\section*{A box-shaped electron packet: speed limit and energy signs}

\subsection*{Problem}

An electron of mass $m$ moves in one dimension. Its free Hamiltonian acts on two-component spinors,
\begin{equation}
H_0 = c\,\sigma_x p + \sigma_z mc^2 , \qquad p=-i\hbar\,\partial_x .
\end{equation}
At $t=0$ the packet is a box of width $L=\hbar/(mc)$:
\begin{equation}
\psi(x,0)=\frac{1}{\sqrt L}\begin{pmatrix}1\\0\end{pmatrix}\ \text{for } |x|<\frac L2, \qquad \psi(x,0)=0\ \text{elsewhere}.
\end{equation}

\begin{enumerate}
\item[(a)] Let an external field $V(x,t)$ be added to $H_0$, where $V$ is a Hermitian $2\times2$ matrix, smooth and bounded together with its derivatives. Find an interval that contains the whole packet at $t=$ 2 zs (zeptoseconds), whatever $V$ is.
\item[(b)] Set $V=0$. Show that a nonzero positive-energy spinor cannot vanish on any open interval, and conclude that the box packet contains both energy signs.
\item[(c)] Compute the negative-energy probability of the box packet.
\item[(d)] Normalise the positive-energy part at $t=0$. Find a lower bound for its probability outside the box.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The speed limit.}
Start with a smooth initial spinor supported inside the box. Since $V$ and $\sigma_z$ are Hermitian, they cancel in $\partial_t(\psi^\dagger\psi)$, which leaves
\begin{equation}
\partial_t\rho=-\partial_x j,\qquad \rho=\psi^\dagger\psi,\qquad j=c\,\psi^\dagger\sigma_x\psi .
\end{equation}
With components $\psi=(f,g)^T$,
\begin{equation}
c\rho\mp j=c\,|f\mp g|^2\ge 0 \quad\Longrightarrow\quad |j|\le c\rho .
\end{equation}

\emph{Predict: a marker starts at the right edge and runs outward at speed $c$. Can the probability beyond it grow?}

Put the marker at $X(t)=L/2+ct$. The moving limit and the current both contribute:
\begin{equation}
\frac{d}{dt}\int_{X(t)}^{\infty}\rho\,dx = j(X,t)-c\,\rho(X,t)\le 0 .
\end{equation}
The integral starts at zero and cannot be negative, so it stays zero. The mirrored argument covers the left side. Smooth spinors supported in the box approach the box packet in norm, and unitary evolution preserves the norm of the difference. The box packet therefore obeys the same bound:
\begin{equation}
\psi(x,t)=0\quad\text{for}\quad |x|>\frac L2+ct .
\end{equation}
Here $L=$ 0.386 pm and $ct=$ 0.600 pm. The packet lies within 0.793 pm of the origin, in an interval of total width 1.59 pm.

\paragraph{(b) Why one energy sign cannot be confined.}
Use $u=x/L$ and $q=p/(mc)=-i\,d/du$. Then $H_0=mc^2(\sigma_z+q\sigma_x)$, and because $\sigma_x$ and $\sigma_z$ anticommute,
\begin{equation}
(\sigma_z+q\sigma_x)^2=1+q^2 .
\end{equation}
The sign of the energy and the projections onto the two signs are
\begin{equation}
S=\frac{H_0}{|H_0|}=\frac{\sigma_z+q\sigma_x}{\sqrt{1+q^2}},\qquad P_\pm=\tfrac12(1\pm S).
\end{equation}
The inverse root is an integral operator, by the Fourier transform of the modified Bessel function $K_0$:
\begin{equation}
\frac2\pi\int_0^\infty K_0(s)\cos(qs)\,ds=\frac1{\sqrt{1+q^2}} .
\end{equation}
Hence
\begin{equation}
S\psi=\Bigl(\sigma_z-i\sigma_x\frac{d}{du}\Bigr)\chi,\qquad
\chi(u)=\frac1\pi\int_{-\infty}^{\infty}K_0(|u-v|)\,\psi(v)\,dv .
\end{equation}

Suppose that a square-integrable $\psi$ satisfies $S\psi=\psi$ and vanishes for $a<u<b$.

\emph{Predict: which differential equation does $\chi$ obey on this interval?}

There $(\sigma_z-i\sigma_x\,d/du)\chi=0$. Applying the same operator again gives $\chi''=\chi$, so $\chi=Ae^{u}+Be^{-u}$ with constant spinors $A$ and $B$. Split $\chi=\chi_L+\chi_R$ into the contributions of $v\le a$ and $v\ge b$:
\begin{equation}
\chi_L(u)=Ae^{u}+Be^{-u}-\chi_R(u),\qquad a<u<b .
\end{equation}
Now let $u$ be complex. The left side is analytic away from the cut $(-\infty,a]$, the right side away from $[b,\infty)$. They agree on $(a,b)$, hence throughout both half-planes. Since the right side is continuous across $(-\infty,a)$, $\chi_L$ has no jump there. But $K_0$ itself has one: for $s>0$,
\begin{equation}
K_0(se^{i\pi})-K_0(se^{-i\pi})=-2\pi i\,I_0(s).
\end{equation}
The vanishing jump of $\chi_L$ at $x<a$ therefore requires
\begin{equation}
\int_x^a I_0(v-x)\,\psi(v)\,dv=0 .
\end{equation}
Differentiate with respect to $x$, using $I_0(0)=1$ and $I_0'=I_1$:
\begin{equation}
\psi(x)+\int_x^a I_1(v-x)\,\psi(v)\,dv=0 .
\end{equation}
This homogeneous Volterra equation has only the zero solution, so $\psi=0$ to the left of $a$. Reflection gives $\psi=0$ to the right of $b$. Thus $\psi$ vanishes altogether, which proves the claim. The case $S\psi=-\psi$ follows in the same way, since $S\psi$ again vanishes on the interval.

The nonzero box packet vanishes for $|u|>\tfrac12$. It can therefore be neither purely positive-energy nor purely negative-energy: both parts are present.

\paragraph{(c) The negative-energy probability.}
The required probability is $w_-=\langle P_-\rangle=\tfrac12(1-\langle S\rangle)$.

\emph{Predict: the packet has an upper component alone. Which term of $S$ contributes to the mean?}

The diagonal elements of $\sigma_x$ are zero, so the $\sigma_z$ term remains. In the variable $u$ the box has unit width and unit height:
\begin{equation}
\langle S\rangle=\frac1\pi\int_{-1/2}^{1/2}\!\int_{-1/2}^{1/2}K_0(|u-v|)\,du\,dv
=\frac2\pi\int_0^1(1-s)K_0(s)\,ds .
\end{equation}
The factor $2(1-s)$ counts the pairs of points at separation $s$. Therefore
\begin{equation}
w_-=\frac12-\frac1\pi\int_0^1(1-s)K_0(s)\,ds .
\end{equation}
The integral is dimensionless and gives $w_-=$ 0.231, that is, 23.1 percent. The positive-energy probability is $w_+=1-w_-=$ 0.769.

\paragraph{(d) The positive-energy part outside the box.}

\emph{Predict: the complete packet is zero outside. How must its two energy parts be related there?}

They cancel: outside the box $\psi_+=\tfrac12S\psi=-\psi_-$. The lower component of $\psi_+$ needs no further integral. With $\psi$ normalised in $u$, differentiating $\chi$ for the unit box gives
\begin{equation}
(\psi_+)_2=-\frac{i}{2\pi}\Bigl[K_0\bigl(|u+\tfrac12|\bigr)-K_0\bigl(|u-\tfrac12|\bigr)\Bigr].
\end{equation}
Square this, integrate over $u>\tfrac12$ with $s=u-\tfrac12$, and double the result for the two sides:
\begin{equation}
Q=\frac1{2\pi^2}\int_0^\infty\bigl[K_0(s)-K_0(s+1)\bigr]^2ds .
\end{equation}
This gives $Q=$ 0.0900. The upper component can add to the outside probability but cannot reduce it. After normalisation,
\begin{equation}
P_{\text{outside}}\ge\frac{Q}{w_+} ,
\end{equation}
which is 11.7 percent.

The plot below shows the upper components of $\psi_+$ and $\psi_-$ at $t=0$, before $\psi_+$ is normalised, together with their sum. Outside the box the two parts are equal and opposite, so their tails cancel; inside they add up to the flat top of the packet.

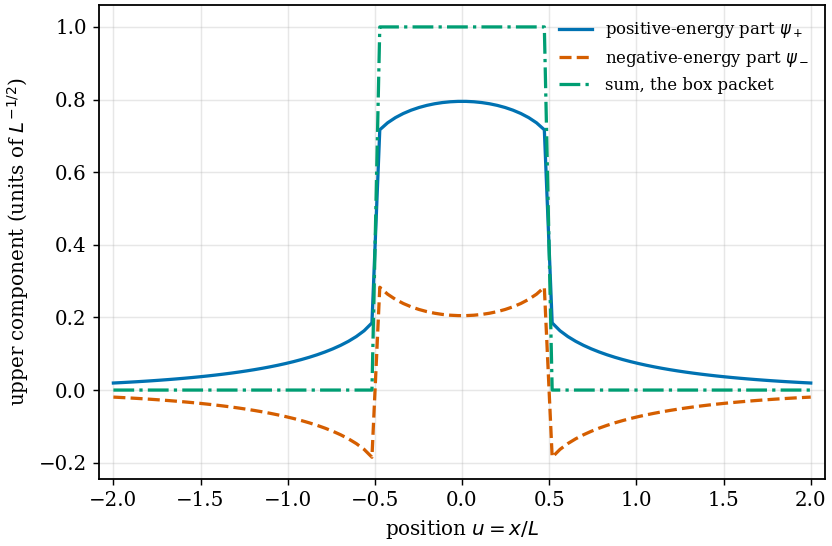

\subsection*{Answers}

\begin{itemize}
\item[(a)] The packet is confined to $|x|\le$ 0.793 pm at the stated time.
\item[(b)] Both energy signs are present, because neither sign alone permits a nonzero spinor that vanishes on an open interval.
\item[(c)] The negative-energy probability is 23.1 percent.
\item[(d)] At least 11.7 percent of the normalised positive-energy part lies outside the box at $t=0$.
\end{itemize}